# Interface charge from node potentials

A one-dimensional electrostatic model of a transistor stack has 20 nm of SiO₂ on the gate, then 30 nm of depleted IGZO, with −2 V at the gate plane and 0 V at the source plane. Fixed positive charge sits at the interface, and uniform donor charge fills the IGZO. The displacement $D$ is a local quantity, positive from gate to source. The edge flux $F$ needs only the potentials $\phi$ at two neighbouring mesh nodes:

$$F=\varepsilon_0\,\frac{\phi_{\rm left}-\phi_{\rm right}}{\Delta r},\qquad r=\int\frac{dx}{\varepsilon_r}.$$

The node potentials are exact for this charge distribution.

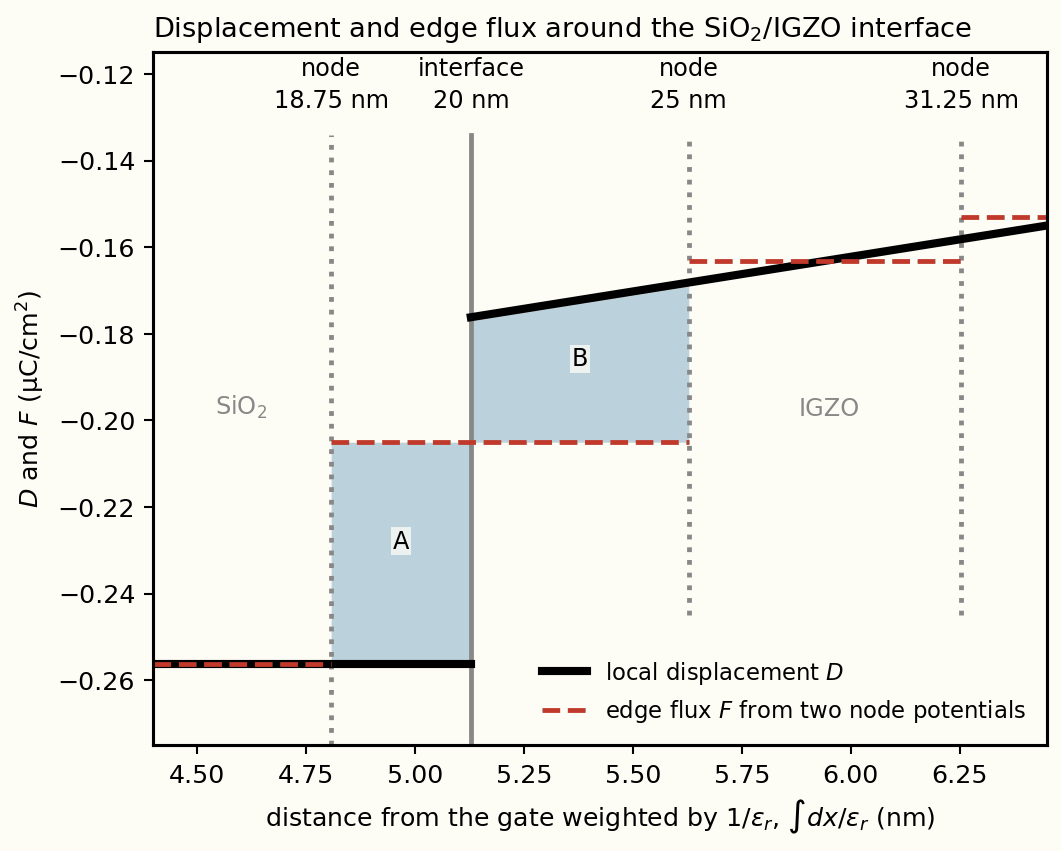

1. **Left of the 18.75 nm node, red lies on black.** The oxide holds no charge, so $D$ is constant there and two potentials are enough to find it.

2. **Black jumps at the interface; red jumps only at nodes.** The black jump is the sheet charge itself. Red has one value per edge, so it can register that charge only at the ends of the edge.

3. **On the interface edge, red meets neither black branch.** Since $D=-\varepsilon_0\,d\phi/dr$, $F$ is the mean of $D$ over $r$. Areas A and B must therefore be equal, the narrower one making up for its width in height.

4. **Each area is a voltage.** A is about 0.32 nm wide and 0.051 µC/cm² high. Dividing the product by $\varepsilon_0=0.885$ µC/cm² per V/nm gives about 18 mV. By this amount the interface potential lies above a straight line in $r$ drawn between the two node potentials.

5. **On the next edge, red crosses black halfway between the nodes.** Uniform donor charge makes $D$ linear in $r$ there, and a linear function takes its mean value at the midpoint. Here $F$ is a local displacement again, at a known place: $x=28.125$ nm.

6. **The red levels alone therefore contain the sheet charge.** From the oxide level (−0.256) to the level just right of the 25 nm node (−0.163), red rises by 0.093 µC/cm². By Gauss's law this is all the charge between the oxide and $x=28.125$ nm: the sheet plus 8.125 nm of donors. The small red step at 31.25 nm measures the donors separately. It joins two midpoint values 6.25 nm apart and is about 0.010 µC/cm² high, so 8.125 nm of donors hold 0.013 µC/cm². What remains for the sheet is

$$0.093-0.013=0.080\ \text{µC/cm}^2,$$

or $5\times10^{11}$ elementary charges per cm². Compare this with the height of the black jump at 20 nm.

The level on the interface edge dropped out of the sum. It depends on where the interface falls between its two nodes, whereas the total rise across both nodes counts only the charge enclosed.